\section*{Half-period symmetry rule for the electrical asymmetry effect}

\subsection*{1. Premises and conventions}

A plasma fills the gap between two plane electrodes of equal area $S$: the driven electrode A at $x=-d$ and the grounded electrode B at $x=d$. A voltage source feeds A through a blocking capacitor $C$. The source voltage is not identically zero, has zero mean and has least period $T=2\pi/\omega$:
\begin{equation}
V(t)=\sum_{k\ge1}a_k\cos(k\omega t+\theta_k).
\label{eq:wave}
\end{equation}
Angle brackets denote the average over $T$. The gap voltage $U(t)$ is the potential of A minus that of B. The self-bias is
\begin{equation}
\eta=\langle U\rangle .
\end{equation}
A non-zero $\eta$ produced by the shape of $V(t)$ in a mirror-symmetric reactor is called the electrical asymmetry effect.

The premises are the following.
\begin{itemize}
\item[P1.] The problem is one-dimensional and electrostatic. Nothing depends on the transverse coordinates, the electric field $E(x,t)$ lies along $x$, and there is no magnetic field.
\item[P2.] Each species $\sigma$, of charge $q_\sigma$ and mass $m_\sigma$, has a distribution $f_\sigma(x,\mathbf v,t)$ that obeys the Boltzmann equation. The collision term $\mathcal I_\sigma[f]$ includes ionisation and recombination. It acts locally, conserves charge, has no explicit dependence on $x$ or $t$, and commutes with the reflection $\mathbf v\to\bar{\mathbf v}=(-v_x,v_y,v_z)$.
\item[P3.] The two surfaces are identical. The particles leaving an electrode follow from those arriving by a time-independent rule for absorption, reflection and emission. The rule at B is the mirror image of the rule at A.
\item[P4.] For each waveform considered, the equations have a unique $T$-periodic solution with a burning discharge, and the reactor is in that state.
\end{itemize}
By P4 the bias is a functional of the waveform, written $\eta[V]$.

\subsection*{2. Governing equations}

The Boltzmann equation and Gauss's law read
\begin{equation}
\partial_t f_\sigma+v_x\,\partial_x f_\sigma+\frac{q_\sigma}{m_\sigma}E\,\partial_{v_x}f_\sigma=\mathcal I_\sigma[f],
\qquad
\varepsilon_0\,\partial_xE=\rho ,
\label{eq:kin}
\end{equation}
with charge density and conduction current density
\begin{equation}
\rho=\sum_\sigma q_\sigma\int f_\sigma\,d^3v,
\qquad
j=\sum_\sigma q_\sigma\int v_xf_\sigma\,d^3v .
\end{equation}
Multiply the Boltzmann equation by $q_\sigma$, integrate over velocity and sum over species. The force term integrates to zero and collisions conserve charge, so $\partial_t\rho+\partial_xj=0$. Inserting Gauss's law gives $\partial_x(j+\varepsilon_0\partial_tE)=0$. The total current density
\begin{equation}
J(t)=j+\varepsilon_0\,\partial_tE
\label{eq:J}
\end{equation}
is therefore the same at every $x$. It is counted positive from A to B.

Let $U_C$ be the capacitor voltage, source side minus electrode side. Kirchhoff's laws close the system:
\begin{equation}
U=\int_{-d}^{d}E\,dx,\qquad V=U_C+U,\qquad C\,\frac{dU_C}{dt}=SJ .
\label{eq:circuit}
\end{equation}
A state is a set $(f_\sigma,E,U_C)$ that satisfies \eqref{eq:kin}--\eqref{eq:circuit} and the wall rules.

In a periodic state the time derivatives of $U_C$ and $E$ average to zero. Equations \eqref{eq:circuit} and \eqref{eq:J} then give
\begin{equation}
\langle J\rangle=0,\qquad \langle j\rangle=0,\qquad \eta=-\langle U_C\rangle .
\label{eq:mean}
\end{equation}
The bias is thus held by the capacitor, and neither electrode collects net charge over a period.

\subsection*{3. Two transformations of a state}

\paragraph{Time shift.}
By P2 and P3, time enters explicitly through $V(t)$ alone. Replacing $t$ by $t-\tau$ in a state therefore gives a state for the drive $V(t-\tau)$. Period averages are unchanged by the shift, so
\begin{equation}
\eta[V(t-\tau)]=\eta[V(t)] .
\label{eq:shift}
\end{equation}

\paragraph{Reflection.}
Define the mirror image of a state by
\begin{equation}
\tilde f_\sigma(x,\mathbf v,t)=f_\sigma(-x,\bar{\mathbf v},t),\qquad
\tilde E(x,t)=-E(-x,t),\qquad
\tilde U_C=-U_C .
\label{eq:mirror}
\end{equation}
Each equation is checked in turn.
\begin{enumerate}
\item Boltzmann equation. In the streaming term both $v_x$ and $\partial_x$ change sign. In the force term both $E$ and $\partial_{v_x}$ change sign. The left side for $\tilde f_\sigma$ is thus the original left side evaluated at $(-x,\bar{\mathbf v},t)$. By P2 the same is true of the collision term, so the equation holds.
\item Gauss's law. The moments become $\tilde\rho(x,t)=\rho(-x,t)$ and $\tilde\jmath(x,t)=-j(-x,t)$. By the chain rule $\partial_x\tilde E$ equals the original $\partial_xE$ evaluated at $-x$. Hence $\varepsilon_0\partial_x\tilde E=\tilde\rho$.
\item Walls. The mirrored distribution at A is the original one at B with $v_x$ reversed. The original obeys the rule of B, so by P3 the image obeys the rule of A. The same holds with A and B exchanged.
\item Circuit. Both terms of \eqref{eq:J} change sign and are evaluated at $-x$. Since $J$ is independent of $x$, $\tilde J=-J$, and $C\,d\tilde U_C/dt=S\tilde J$ holds. The substitution $x\to-x$ in the integral of \eqref{eq:circuit} gives $\tilde U=-U$. The source voltage required is $\tilde U_C+\tilde U=-V$.
\end{enumerate}
The mirror image is therefore a periodic state for the drive $-V$. By P4 it is the state that the reactor takes under this drive. Averaging $\tilde U=-U$ gives
\begin{equation}
\eta[-V]=-\eta[V].
\label{eq:odd}
\end{equation}
The equations contain the field and potential differences, so the choice of B as ground does not enter this result.

\paragraph{Fluxes at the electrodes.}
For an ion species $\sigma$ define the mean flux per unit kinetic energy $K$ arriving at A:
\begin{equation}
F_A(K)=\Big\langle\int_{v_x<0}|v_x|\,f_\sigma(-d,\mathbf v,t)\,
\delta\big(K-\tfrac12m_\sigma v^2\big)\,d^3v\Big\rangle .
\end{equation}
Define $F_B$ likewise at $x=d$ with $v_x>0$. A time shift leaves both unchanged. Under \eqref{eq:mirror} the substitution $\mathbf v\to\bar{\mathbf v}$ preserves $|v_x|$ and $v^2$ and exchanges the two half-spaces. Hence $\tilde F_A=F_B$ and $\tilde F_B=F_A$.

\paragraph{Reversal theorem.}
Let two waveforms be related, for some $\tau$, by
\begin{equation}
V_2(t+\tau)=-V_1(t)\quad\text{for all }t .
\label{eq:pair}
\end{equation}
Reflect the state of $V_1$ and then delay it by $\tau$. The result is a state for $-V_1(t-\tau)=V_2(t)$, and by P4 it is the state of $V_2$. So the discharge driven by $V_2$ at time $t+\tau$ is the mirror image of the discharge driven by $V_1$ at time $t$. With \eqref{eq:shift} and \eqref{eq:odd},
\begin{equation}
\eta[V_2]=-\eta[V_1],\qquad F_A[V_2]=F_B[V_1],\qquad F_B[V_2]=F_A[V_1].
\label{eq:reversal}
\end{equation}

\subsection*{4. Odd harmonics: the half-period rule}

A shift by $T/2$ adds $k\pi$ to the phase of harmonic $k$ and multiplies that harmonic by $(-1)^k$. From \eqref{eq:wave},
\begin{equation}
V(t+T/2)+V(t)=2\sum_{k\ \mathrm{even}}a_k\cos(k\omega t+\theta_k).
\label{eq:even}
\end{equation}
Fourier coefficients are unique, so the right side vanishes identically if and only if every even amplitude is zero. A waveform made of odd harmonics thus satisfies \eqref{eq:pair} with $V_1=V_2=V$ and $\tau=T/2$. Equation \eqref{eq:reversal} gives $\eta=-\eta$. Under P1--P4, therefore,
\begin{equation}
a_k=0\ \text{for all even }k
\quad\Longrightarrow\quad
\eta=0,\qquad F_A(K)=F_B(K),
\label{eq:rule}
\end{equation}
whatever the amplitudes and phases of the odd harmonics.

The state is its own mirror image half a period later:
\begin{equation}
f_\sigma(x,\mathbf v,t+T/2)=f_\sigma(-x,\bar{\mathbf v},t),\qquad
J(t+T/2)=-J(t).
\end{equation}
Integrating the first relation over velocity and averaging shows that every mean density is even in $x$. The second relation, with \eqref{eq:even} applied to $J$, shows that the current contains no even harmonics, although the plasma equations are nonlinear.

No other shift maps a waveform onto its own negative. If $V(t+\tau)=-V(t)$, then $V(t+2\tau)=V(t)$, so $2\tau=lT$ with $l$ an integer. Even $l$ would give $V=-V$, which is excluded. Hence $l$ is odd, and $\tau=T/2$ modulo $T$.

Harmonic numbers refer to the least period. Two frequencies in the ratio $k_1:k_2$, with coprime integers $k_1$ and $k_2$, are harmonics $k_1$ and $k_2$ of their common fundamental. Rule \eqref{eq:rule} applies when both integers are odd. It covers the ratios $1:3$ and $3:5$, but not $1:2$ or $2:3$.

If P4 is dropped, reflection followed by a half-period shift still maps the set of periodic states of an odd-harmonic drive onto itself. States with non-zero bias then occur in pairs with biases $\eta$ and $-\eta$.

\subsection*{5. Fundamental plus second harmonic}

Take, with arbitrary amplitudes $a$ and $b$,
\begin{equation}
V_\theta(t)=a\cos(\omega t+\theta)+b\cos2\omega t .
\end{equation}
Increase $\theta$ by $\pi/2$ and advance the time by $T/4$. The fundamental gains $\pi/2$ from each operation. The second harmonic gains $\pi$ from the time shift. Hence
\begin{equation}
V_{\theta+\pi/2}(t+T/4)=a\cos(\omega t+\theta+\pi)+b\cos(2\omega t+\pi)=-V_\theta(t).
\end{equation}
This is \eqref{eq:pair} with $\tau=T/4$, and \eqref{eq:reversal} gives
\begin{equation}
\eta(\theta+\pi/2)=-\eta(\theta),\qquad
F_{A,B}(K;\theta+\pi/2)=F_{B,A}(K;\theta).
\label{eq:quarter}
\end{equation}
A step of $90^\circ$ in $\theta$ reverses the bias and exchanges the roles of the electrodes. Two such steps give $\eta(\theta+\pi)=\eta(\theta)$. If $\eta$ is continuous in $\theta$, the intermediate value theorem places a zero in every closed interval of length $\pi/2$.

The size of the step depends on which harmonic carries the phase. With $t'=t+\theta/\omega$ the waveform is $a\cos\omega t'+b\cos(2\omega t'+\psi)$, where $\psi=-2\theta$. The reversing step in $\psi$ is therefore $\pi$. For a general waveform \eqref{eq:wave}, changing the sign of every even harmonic produces $-V(t+T/2)$, and so reverses the bias as well.

\subsection*{6. A sheath model with an explicit bias}

Equation \eqref{eq:quarter} relates two biases without fixing their size. To obtain a size, replace the kinetic description by a mirror-symmetric model with these premises.
\begin{itemize}
\item[M1.] Singly charged positive ions have a constant, uniform density $n_i$. Electrons are absent from two sheaths of widths $s_A(t)$ and $s_B(t)$. The bulk between them is neutral and free of field.
\item[M2.] The current in each sheath is displacement current.
\item[M3.] The capacitor is taken in the limit of large $C$. Then $U_C$ is constant and $U=V+\eta$.
\item[M4.] Each sheath width has minimum zero during the period. This gives electrons access to both electrodes and replaces the condition $\langle j\rangle=0$ of \eqref{eq:mean}.
\end{itemize}
Let $e$ be the elementary charge. Gauss's law, with $E=0$ at each sheath edge, gives the fields in the two sheaths:
\begin{equation}
E_A=\frac{en_i}{\varepsilon_0}(x+d-s_A),\qquad
E_B=\frac{en_i}{\varepsilon_0}(x-d+s_B).
\end{equation}
Define the sheath voltages $u_A$ and $u_B$ as the bulk potential minus the potential of the respective electrode. Then
\begin{equation}
u_A=-\int_{-d}^{-d+s_A}E_A\,dx=\frac{en_is_A^2}{2\varepsilon_0},\qquad
u_B=\int_{d-s_B}^{d}E_B\,dx=\frac{en_is_B^2}{2\varepsilon_0}.
\end{equation}
By M2, $J=-en_i\,ds_A/dt$ in sheath A and $J=en_i\,ds_B/dt$ in sheath B. The two currents are equal, so $s_A+s_B=s_m$ is constant. A bulk exists provided $s_m<2d$. The gap voltage is
\begin{equation}
U=u_B-u_A=\hat u\Big(1-\frac{2s_A}{s_m}\Big),\qquad
\hat u=\frac{en_is_m^2}{2\varepsilon_0}.
\label{eq:U}
\end{equation}
By M4, $s_A$ ranges from $0$ to $s_m$, so $U$ ranges from $\hat u$ to $-\hat u$. With M3 this means $V_{\max}+\eta=\hat u$ and $V_{\min}+\eta=-\hat u$. Adding and subtracting gives the unique solution
\begin{equation}
\eta=-\frac{V_{\max}+V_{\min}}{2},\qquad
\hat u=\frac{V_{\max}-V_{\min}}{2},\qquad
s_m=\sqrt{\frac{2\varepsilon_0\hat u}{en_i}} .
\label{eq:bias}
\end{equation}
Solving \eqref{eq:U} for the widths gives $s_A/s_m=(\hat u-U)/2\hat u$ and $s_B/s_m=(\hat u+U)/2\hat u$. Hence
\begin{equation}
u_A=\frac{(\hat u-U)^2}{4\hat u},\qquad u_B=\frac{(\hat u+U)^2}{4\hat u}.
\end{equation}
Insert $U=V+\eta$ and average. The terms linear in $V$ drop out because $\langle V\rangle=0$:
\begin{equation}
\langle u_A\rangle=\frac{(\hat u-\eta)^2+\langle V^2\rangle}{4\hat u},\qquad
\langle u_B\rangle=\frac{(\hat u+\eta)^2+\langle V^2\rangle}{4\hat u}.
\label{eq:sheath}
\end{equation}
Their difference is $\langle u_B\rangle-\langle u_A\rangle=\eta$.

The model obeys the reversal theorem. Under \eqref{eq:pair} the extremes $(V_{\max},V_{\min})$ become $(-V_{\min},-V_{\max})$. Then $\eta$ changes sign, $\hat u$ and $\langle V^2\rangle$ are unchanged, and the two sheath voltages are exchanged.

\paragraph{Extremes for equal amplitudes.}
Put $y=\omega t$ and
\begin{equation}
V=V_0\,[\cos(y+\theta)+\cos ky],\qquad k=2\ \text{or}\ 3,\qquad V_0>0 .
\label{eq:drive}
\end{equation}
Orthogonality of the harmonics gives $\langle V^2\rangle=V_0^2$.

For $k=2$ and $\theta=0$, write $c=\cos y$, so that $V/V_0=2c^2+c-1$. The maximum is $2$, at $c=1$. The minimum is $-9/8$, at $c=-1/4$. From \eqref{eq:bias},
\begin{equation}
\eta=-\tfrac{7}{16}V_0,\qquad \hat u=\tfrac{25}{16}V_0 .
\end{equation}
For $k=2$ and $\theta=\pi/2$, $V/V_0=1-\sin y-2\sin^2y$. The maximum is $9/8$ and the minimum is $-2$. Thus $\eta=+\tfrac{7}{16}V_0$, in agreement with \eqref{eq:quarter}.

For $k=2$ and $\theta=\pi/4$, put $z=y+\pi/4$. Then $V/V_0=\cos z+\sin2z$, which changes sign under $z\to\pi-z$. So $V_{\min}=-V_{\max}$, and the model has zero bias although an even harmonic is present. In the model the absence of even harmonics is therefore sufficient for zero bias, but not necessary.

For $k=3$, \eqref{eq:even} gives $V_{\min}=-V_{\max}$ at every $\theta$. The maximum itself depends on the phase.
\begin{itemize}
\item At $\theta=0$ both cosines peak together, and $V_{\max}=2V_0$.
\item At $\theta=\pi/3$ the shift $y\to y+2\pi/3$ turns $V/V_0$ into $\cos3y-\cos y=4c^3-4c$. This vanishes at $c=\pm1$ and is stationary at $c=\pm1/\sqrt3$. Hence $V_{\max}=8V_0/(3\sqrt3)$.
\item At $\theta=\pi/6$ the maximum is at least the value at $y=0$, namely $V_0[1+\cos(\pi/6)]$. Both cosines must then be at least $\cos(\pi/6)$, which confines the maximum to $-\pi/18\le y\le0$, modulo $2\pi$. On this interval $V$ is concave. The maximum lies at the root of $\sin(y+\pi/6)+3\sin3y=0$, which is $y=-0.0508$, and $V_{\max}=1.879\,V_0$.
\end{itemize}

\subsection*{7. Numerical illustration: nitrogen plasma at 13.56 and 40.68 MHz}

A symmetric reactor with gap $2d=30$ mm is driven at 13.56 MHz and 40.68 MHz, each with amplitude $V_0=100$ V. The nitrogen plasma is represented by M1--M4, with one species of positive ion at an assumed density $n_i=2.0 \times 10^{15}\ \mathrm{m^{-3}}$. The values below are those of this model. The density enters $s_m$ and cancels from the voltages.

The frequency ratio is $1:3$, so the drive is \eqref{eq:drive} with $k=3$ and period $T=73.7$ ns. The first three rows of the table follow from \eqref{eq:bias} and \eqref{eq:sheath}. In the last two rows the upper frequency is replaced by the second harmonic, 27.12 MHz, at the same amplitude. In every row $s_m<2d$, as the model requires.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$k$ & $\theta$ & $V_{\max}$ (V) & $V_{\min}$ (V) & $\eta$ (V) & $\langle u_A\rangle$ (V) & $\langle u_B\rangle$ (V) & $s_m$ (mm)\\
\hline
3 & $0$ & $200.0$ & $-200.0$ & $0$ & $62.50$ & $62.50$ & $3.32$\\
3 & $\pi/6$ & $187.9$ & $-187.9$ & $0$ & $60.27$ & $60.27$ & $3.22$\\
3 & $\pi/3$ & $154.0$ & $-154.0$ & $0$ & $54.73$ & $54.73$ & $2.92$\\
\hline
2 & $0$ & $200.0$ & $-112.5$ & $-43.75$ & $80.00$ & $36.25$ & $2.94$\\
2 & $\pi/2$ & $112.5$ & $-200.0$ & $43.75$ & $36.25$ & $80.00$ & $2.94$\\
\hline
\end{tabular}
\end{center}

With the second harmonic, the step from $\theta=0$ to $\pi/2$ takes the bias from $-43.75$ V to $+43.75$ V and moves the larger mean sheath voltage from A to B. With 13.56 plus 40.68 MHz the bias is zero at every phase, and sheath B repeats the motion of sheath A after $T/2=36.9$ ns. Changing $\theta$ from $0$ to $\pi/3$ lowers the mean sheath voltage by 12.4\,\% at both electrodes and leaves the two equal.

The plot below shows the model bias $\eta=-(V_{\max}+V_{\min})/2$ for both drives at $V_0=100$ V, as $\theta$ runs from $0$ to $\pi/2$. For $k=3$ the bias stays at zero, whereas for $k=2$ it rises from $-7V_0/16$ to $+7V_0/16$ and crosses zero at $\theta=\pi/4$. By \eqref{eq:quarter}, the next interval of length $\pi/2$ repeats the $k=2$ curve with the opposite sign.

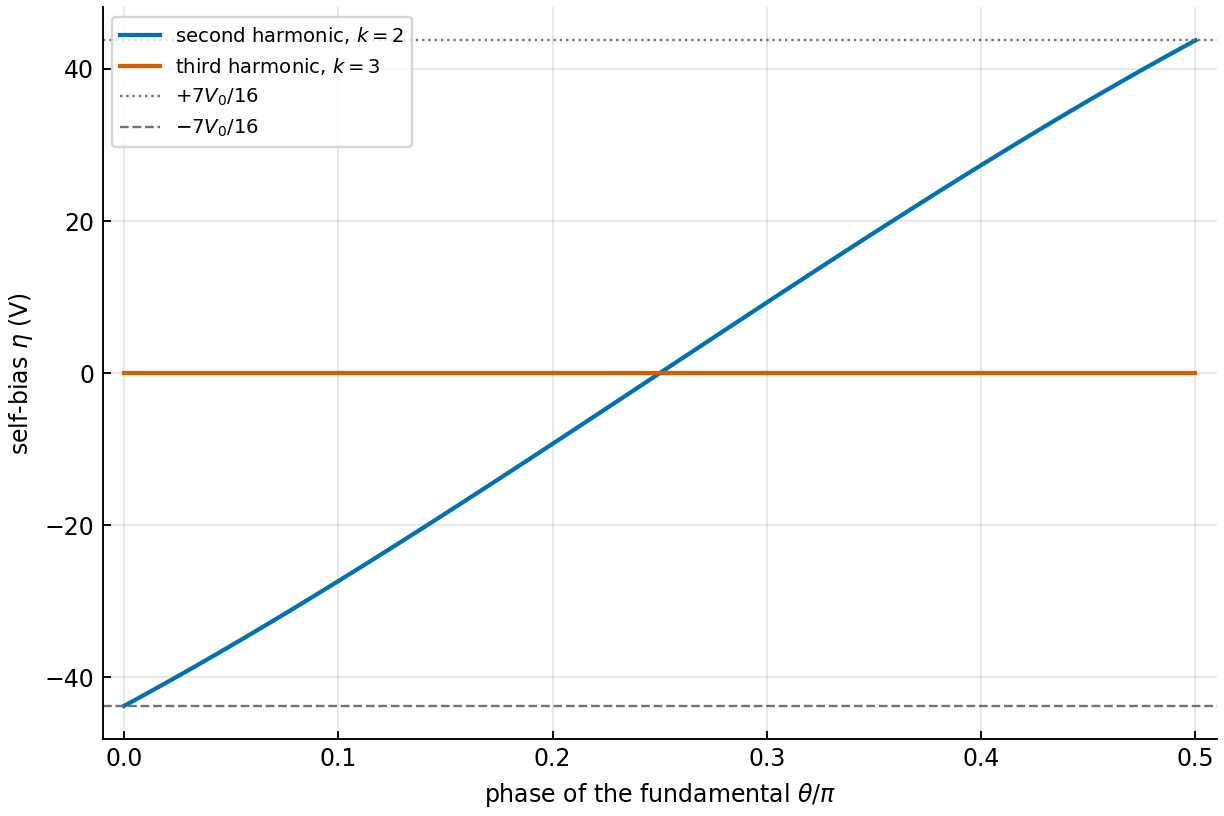

